## Response of the above-threshold spectrum: comb, channel closing and Freeman resonances

In above-threshold ionization (ATI) a molecule absorbs more photons than it needs to release an electron. We ask how the photoelectron energies of a model H₂ molecule respond when one condition is changed at a time: the intensity, the wavelength, the ionization energy, the light shift of an excited level, or the duration of the pulse.

### Premises

The electric field is $F_0\cos\omega t$ along $x$, with wavelength $\lambda=2\pi c/\omega$ and intensity $I=\varepsilon_0cF_0^2/2$ in SI units. The electron, of charge $-e$ and mass $m$, is treated nonrelativistically and in the dipole approximation. The envelope of the field varies slowly over an optical period and over the length of the electron's quiver motion.

The molecule has fixed nuclei and one active electron. Energies are measured from the field-free ionization threshold. The ground state has even parity and energy $-I_p$; we set its light shift to zero and assume that it stays populated through the peak of the pulse. The force of the ion on the freed electron is omitted. The model is used for the positions of spectral features, not for their heights.

### The comb and its thresholds

With the vector potential $A_x=-(F_0/\omega)\sin\omega t$, a free electron has kinetic momentum $\mathbf p+e\mathbf A$, where the drift momentum $\mathbf p$ is constant in a uniform field. Its kinetic energy averaged over a cycle is $E+U_p$, the sum of the drift energy $E=p^2/2m$ and the ponderomotive energy

$$U_p=\frac{e^2F_0^2}{4m\omega^2}=\frac{e^2I}{2\varepsilon_0c\,m\omega^2}\propto I\lambda^2. \tag{1}$$

Its wave function is a plane wave with the phase factor $e^{-iS/\hbar}$, where

$$S=\int^t\frac{(\mathbf p+e\mathbf A)^2}{2m}\,dt'=(E+U_p)\,t+\frac{ep_xF_0}{m\omega^2}\cos\omega t-\frac{U_p}{2\omega}\sin2\omega t .$$

The ground state is $e^{iI_pt/\hbar}$ times a periodic function, and the coupling to the field is periodic. The ionization amplitudes from successive cycles therefore differ by a factor $e^{i\Phi}$, with $\Phi=2\pi(E+U_p+I_p)/\hbar\omega$. For $M$ cycles the probability contains the factor

$$\Big|\sum_{j=0}^{M-1}e^{ij\Phi}\Big|^2=\frac{\sin^2(M\Phi/2)}{\sin^2(\Phi/2)} .$$

Its principal maxima, at $\Phi=2\pi n$, form the ATI comb, with teeth at the drift energies

$$E_n=n\hbar\omega-I_p-U_p. \tag{2}$$

A drift energy cannot be negative, so the $n$-photon channel closes when $U_p$ reaches

$$U_n^{\rm c}=n\hbar\omega-I_p. \tag{3}$$

After its release the electron drifts under the cycle-averaged Hamiltonian $H=p^2/2m+U_p(\mathbf r,t)$, for which $dH/dt=\partial U_p/\partial t$. In a *short* pulse the field vanishes before the gradient of $U_p$ has changed $\mathbf p$, and the detector records Eq. (2). In a *long* pulse the electron leaves the focus while the envelope is constant. Then $H$ is conserved, the electron regains the $U_p$ of its birthplace, and the detector records

$$E_n^{\rm long}=n\hbar\omega-I_p. \tag{4}$$

### Freeman resonances

To second order in the field, a level with transition frequencies $\omega_j$ and oscillator strengths $f_j$ shifts by

$$\delta=-\frac{e^2F_0^2}{4m}\sum_j\frac{f_j}{\omega_j^2-\omega^2}.$$

The Thomas–Reiche–Kuhn sum rule gives $\sum_jf_j=1$. If the transitions that carry this sum have $|\omega_j|\ll\omega$, then $\delta\to U_p$. We adopt this limit for the Rydberg levels. To allow a departure from it later, we write the energy of a level with binding energy $B$ as $-B+\beta U_p$, with $\beta=1$ unless stated otherwise.

The level is in $N$-photon resonance with the ground state when $N\hbar\omega-I_p=-B+\beta U_p$, that is, when $U_p$ equals

$$U_r=\frac{N\hbar\omega-I_p+B}{\beta}. \tag{5}$$

Let $U_0$ be the value of $U_p$ at the peak intensity $I_0$. The pulse passes through the resonance if $0<U_r<U_0$, at the intensity $I_r=I_0U_r/U_0$. We take the resonance to enhance ionization during this passage, so that the electrons freed then form a line, the Freeman resonance. If $k$ further photons are absorbed, its short-pulse energy follows from Eq. (2) with $n=N+k$ and $U_p=U_r$:

$$E^{\rm F}=k\hbar\omega-B+(\beta-1)U_r\;\xrightarrow{\;\beta=1\;}\;k\hbar\omega-B. \tag{6}$$

The peak intensity does not enter Eq. (6). For $\beta=1$, Eqs. (3) and (5) give $U_r=U_N^{\rm c}+B$: the $N$-photon channel closes first, and the Rydberg levels then come into resonance, the most weakly bound first.

### The reference case

Take a short pulse with $\lambda$ = 400 nm and $I_0$ = 8 × 10¹³ W/cm². The model molecule has an assumed ionization energy $I_p$ = 15.4 eV and two odd-parity Rydberg levels, $a$ and $b$, with assumed binding energies of 0.85 eV and 0.55 eV. All results below belong to this model.

The photon energy is 3.100 eV, and Eq. (1) gives $U_0$ = 1.195 eV. The five-photon channel closes at $U_5^{\rm c}$ = 0.098 eV, so the lowest tooth at peak intensity is $E_6$ = 2.002 eV. From here on $E_n$ denotes the tooth at peak intensity. Six-photon electrons freed at lower intensities fill the band between $E_6$ and $6\hbar\omega-I_p$ = 3.198 eV.

Each photon reverses the parity, so both levels can be reached with $N=5$. With $k=1$, Eqs. (5) and (6) give:

| Level | $U_r$ (eV) | $I_r$ (W/cm²) | $E^{\rm F}$ (eV) |
|---|---|---|---|
| $a$ | 0.948 | 6.35 × 10¹³ | 2.250 |
| $b$ | 0.648 | 4.34 × 10¹³ | 2.550 |

Both resonant intensities lie below $I_0$, so both lines are present. Each change below starts from this case.

### What if the intensity changes moderately?

*Reasoning.* A stronger field takes a larger share of the absorbed energy as quiver energy. All teeth therefore move down by the same amount, $\Delta E_n=-U_0\,\Delta I_0/I_0$, and their spacing is unchanged. A Freeman line is emitted at its own intensity $I_r$. A stronger pulse reaches that intensity earlier, but the line keeps its energy. A weaker pulse loses the line once $I_0<I_r$.

*Calculation.* Raising the peak intensity to 10¹⁴ W/cm² moves $E_6$ by -0.299 eV and leaves both lines in place. Lowering it to 5 × 10¹³ W/cm² moves $E_6$ by +0.448 eV, to 2.451 eV. This intensity lies between the two resonant intensities, so line $a$ disappears and line $b$ stays. In the spectrum, the lower edge of the six-photon band has moved past the position of line $a$.

The falling tooth $E_6$ crosses the fixed energy of each Freeman line at that level's resonant intensity, 4.34 × 10¹³ W/cm² for $b$ and 6.35 × 10¹³ W/cm² for $a$. The plot shows these short-pulse energies against the peak intensity, for $\lambda$ = 400 nm, $I_p$ = 15.4 eV and $\beta=1$. The line energies $\hbar\omega-B$ are drawn across the whole range, but each line is present only to the right of its crossing, where it lies above $E_6$ and thus inside the six-photon band.

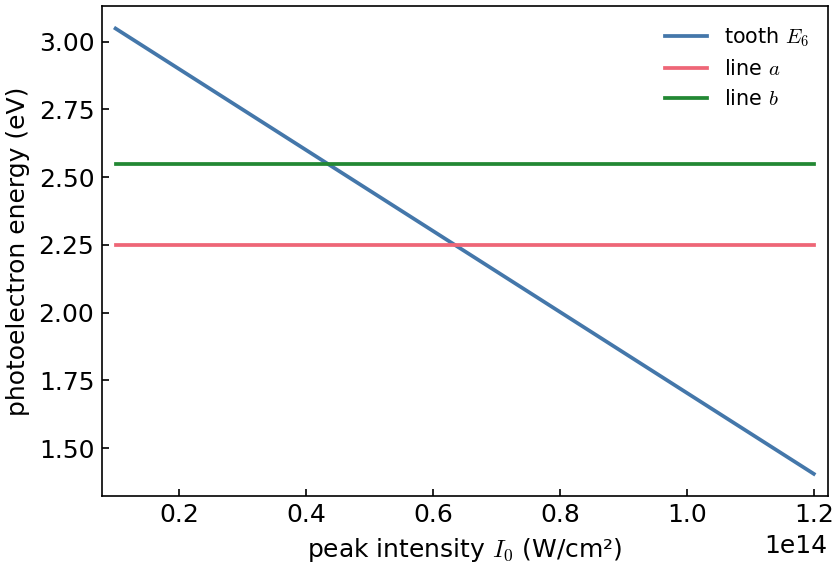

### What if the intensity is tripled?

*Reasoning.* The comb moves down by $2U_0$. If this exceeds $E_6$, the six-photon channel closes at the peak of the pulse, and the lowest tooth passes to the next order. For one such closing its energy changes by $\hbar\omega-2U_0$, which is positive if $2U_0<\hbar\omega$. The lowest tooth can thus rise although every tooth of fixed order falls.

*Calculation.* Here $2U_0$ = 2.390 eV, which lies between $E_6$ and $\hbar\omega$. By Eq. (3) the six-photon channel closes at 2.14 × 10¹⁴ W/cm², below the new peak intensity of 2.40 × 10¹⁴ W/cm². The lowest tooth is now $E_7$ = 2.712 eV, higher than the former lowest tooth by 0.709 eV. Lines $a$ and $b$ keep their energies, because they are emitted on the flanks of the pulse, where the six-photon channel is open.

### What if the wavelength is increased?

*Reasoning.* At fixed intensity a longer wavelength lowers the photon energy and raises $U_p$, and both effects lower the comb. A tooth feels the change of all $n$ photons, whereas a Freeman line feels that of the last $k$. The first $N$ photons now bring less energy, so the level needs a smaller shift to reach resonance, and each unit of intensity supplies a larger shift. Differentiating Eqs. (2), (6) and (5), with $\hbar\omega\propto1/\lambda$ and $I_r\propto U_r/\lambda^2$, gives

$$\Delta E_n\simeq-(n\hbar\omega+2U_0)\frac{\Delta\lambda}{\lambda},\qquad \Delta E^{\rm F}\simeq-k\hbar\omega\frac{\Delta\lambda}{\lambda},$$

$$\frac{\Delta I_r}{I_r}\simeq-\Big(2+\frac{N\hbar\omega}{U_r}\Big)\frac{\Delta\lambda}{\lambda}.$$

For an increase of 1%, these first-order formulas predict -0.210 eV for $E_6$, -0.0310 eV for either line, and -18.3% for the resonant intensity of level $a$. The last response is large because $U_r$ is a small difference between large energies.

*Calculation.* At 404 nm the full equations give -0.208 eV, -0.0307 eV and -17.8%, respectively. The tooth moves 6.8 times as far as the lines.

### What if the ionization energy is raised?

*Reasoning.* Lower the ground state by $\Delta I_p$, keeping the binding energies of the Rydberg levels fixed. Every tooth falls by $\Delta I_p$. The resonance condition is then met at a shift smaller by the same amount, $\Delta U_r=-\Delta I_p$. These two changes cancel in $(N+k)\hbar\omega-I_p-U_r$, so the lines do not move. They are emitted at lower intensity, and a five-photon resonance is lost if its $U_r$ is driven below zero.

*Calculation.* An assumed increase of 0.2 eV lowers $E_6$ to 1.802 eV. The resonant intensities fall to 5.01 × 10¹³ W/cm² for level $a$ and 3.00 × 10¹³ W/cm² for level $b$, and both lines survive at their former energies. Since $U_5^{\rm c}$ becomes -0.102 eV, the five-photon channel is now closed at every intensity.

### What if the Rydberg level shifts by less than $U_p$?

*Reasoning.* For $\beta<1$ the level needs a higher intensity to reach resonance. The continuum threshold has by then risen further than the level, so the electron emerges with less energy. To first order in $\beta-1$, the line moves by $(\beta-1)$ times the reference value of $U_r$. The comb is unaffected, since Eq. (2) does not contain $\beta$.

*Calculation.* For an assumed $\beta$ = 0.9, the first-order prediction for line $a$ is -0.095 eV. Equations (5) and (6) give -0.105 eV, with resonance at 7.05 × 10¹³ W/cm², still below $I_0$. The displaced line remains independent of the peak intensity. That independence comes from emission at a fixed $U_r$; the equality of the two shifts is what places the line at $k\hbar\omega-B$.

### What if the pulse is lengthened?

*Reasoning.* The force $-\nabla U_p$ pushes the electron out of the focus for as long as the light is on. The energy of an electron born at the center therefore rises with the duration, by at most $U_0$. For a focus of radius $w$ and an initial drift speed $v=\sqrt{2E_6/m}$, the crossover occurs at a time of order $w/v$.

*Calculation.* Take $U_p=U_0(1-x^2/w^2)$ for $|x|<w$ and zero outside, with an assumed radius $w$ = 10 µm, so that $w/v$ = 11.9 ps. The electron starts at $x=0$ and moves along $x$. The envelope stays constant for a time $\tau$ after its birth and is then switched off, slowly compared with an optical cycle but too quickly for the drift momentum to change. The equation of motion and its solution are

$$\ddot x=\Omega^2x,\qquad \Omega=\sqrt{\frac{2U_0}{mw^2}},\qquad x=\frac{v}{\Omega}\sinh\Omega t .$$

The drift energy grows as $E_6\cosh^2\Omega t$ until the electron reaches $x=w$ at the time $t_e$, given by $\sinh\Omega t_e=\sqrt{U_0/E_6}$. The gain is therefore

$$\Delta E=\begin{cases}E_6\sinh^2\Omega\tau, & \tau<t_e,\\ U_0, & \tau\ge t_e,\end{cases} \tag{7}$$

with $t_e$ = 11.0 ps. For $\tau$ = 50 fs the gain is 2.1 × 10⁻⁵ eV, less than a ten-thousandth of $U_0$, for this electron born at the center. For $\tau$ = 5 ps it is 0.218 eV. For $\tau\ge t_e$ the electron arrives with 3.198 eV, in agreement with Eq. (4).

In the long-pulse limit an electron born at a resonance regains $U_r$. Line $a$ rises by 0.948 eV and line $b$ by 0.648 eV, so both merge with the tooth at $6\hbar\omega-I_p$. Channel closing persists, because Eq. (3) applies at the moment of release: five-photon electrons come from the places and times at which $U_p<U_5^{\rm c}$.

### The responses compared

| Change from the reference case | Shift of $E_6$ (eV) | Shift of line $a$ (eV) | $I_r$ of level $a$ (W/cm²) |
|---|---|---|---|
| $I_0$ raised to 10¹⁴ W/cm² | -0.299 | 0 | 6.35 × 10¹³ |
| $I_0$ lowered to 5 × 10¹³ W/cm² | +0.448 | line absent | not reached |
| $I_0$ tripled | channel closed at the peak | 0 | 6.35 × 10¹³ |
| $\lambda$ raised to 404 nm | -0.208 | -0.031 | 5.21 × 10¹³ |
| $I_p$ raised by 0.2 eV | -0.200 | 0 | 5.01 × 10¹³ |
| $\beta$ lowered to 0.9 | 0 | -0.105 | 7.05 × 10¹³ |
| Long pulse | +1.195 | +0.948 | 6.35 × 10¹³ |